If most of the solute in a polycrystal has gone to the grain boundaries, those boundaries must be heavily covered. Many would accept this claim when comparing samples with the same overall composition and temperature. The figure tests it for three grain sizes in an equilibrium model, with parameters close to those of phosphorus in polycrystalline silicon. Line A belongs to grains of 1000 nm, B to grains of 120 nm, and C lies between them.

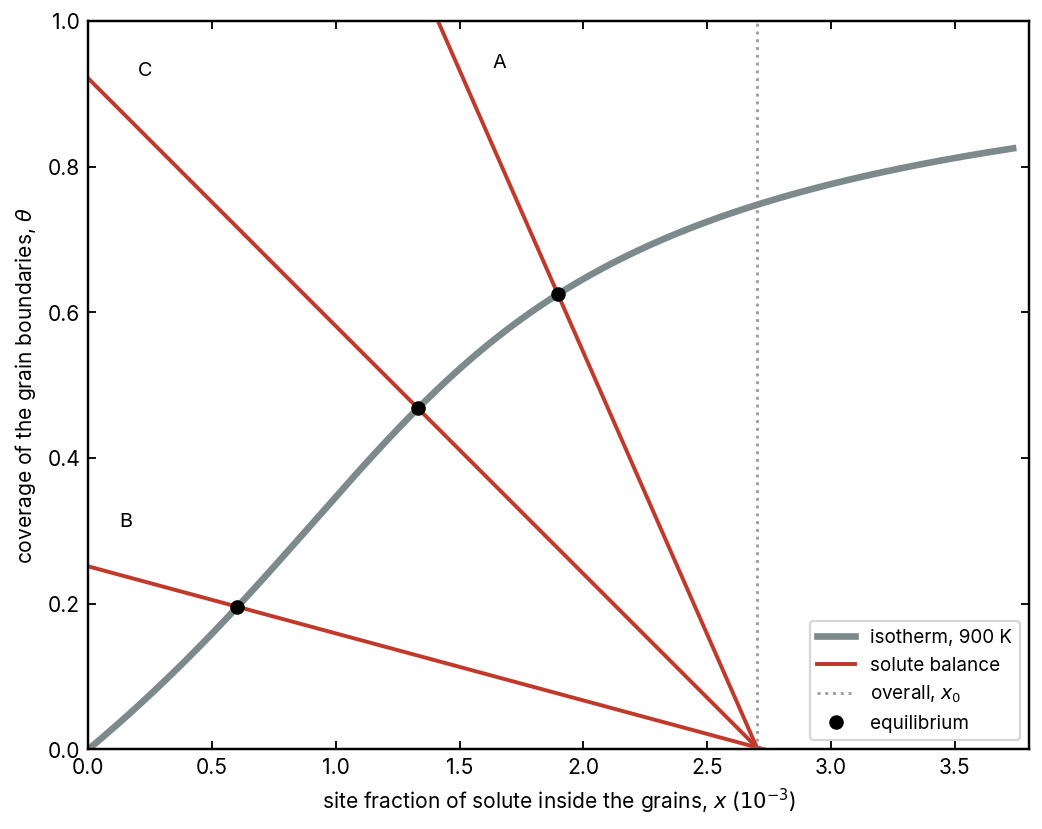

The claim concerns the share of all solute atoms that sit at boundaries. No axis shows that share, but it can be read off the drawing.

Start at the dotted line, which marks the overall site fraction $x_0 = 2.7\times10^{-3}$. A black dot lies to its left because the grains have lost solute to their boundaries. Boundary sites are only about 1% of all sites even in B, so the share at boundaries is, to a good approximation,

$$s \approx \frac{x_0 - x}{x_0},$$

where $x$ is the site fraction left inside the grains. On the page, $s$ is the horizontal gap between dot and dotted line, divided by the distance from the left axis to the dotted line.

For A, the dot is at $x \approx 1.9\times10^{-3}$, so $s \approx 0.8/2.7 \approx 0.30$. For B, it is at $0.6\times10^{-3}$, so $s \approx 2.1/2.7 \approx 0.78$. Now compare the heights of these two dots. The sample with more than three quarters of its solute at the boundaries has much the emptier boundaries.

The left end of line B shows how firmly the claim fails. There $x = 0$: every solute atom has left the grains. Even then the coverage $\theta$, the filled fraction of boundary sites, would reach only about a quarter. A stronger attraction to the boundary could move the dot up this line, but never beyond that end. The sample doesn't contain enough solute to fill its boundaries further.

The missing factor is the number of sites. For a fixed boundary thickness, the boundary sites per volume grow as the inverse of the grain size, so B has $1000/120 \approx 8.3$ times as many as A. The solute held there is greater by only $2.1/0.8 \approx 2.6$ times. Spread over the additional sites, it gives a coverage $2.6/8.3 \approx 0.31$ times that of A, in agreement with the heights of the dots.

What survives of the claim is narrower. At one fixed grain size the number of boundary sites is fixed, so more solute at the boundaries does mean a higher coverage. Across grain sizes, a measurement of how much solute the grains have lost must be combined with the boundary area before it says how full the boundaries are.

Lines B and C also provide a second route to the share, because both reach the left axis. The height at which they meet it is the coverage with all solute at the boundaries, so $s$ equals the height of the dot divided by that height. For B this gives roughly $0.20/0.25 = 0.8$, consistent with the horizontal reading. Line A instead ends at $\theta = 1$, where the boundaries are full and the grains still hold solute, so for A the horizontal reading is the one to use.

Line C lets you use both routes on a sample whose share has not been given here. First measure how far its dot has moved left from the dotted line, as a fraction of $x_0$. Then divide the dot's height by the height at which C meets the left axis. The two results should agree within your reading error, and they tell you how evenly this sample divides its solute between grains and boundaries.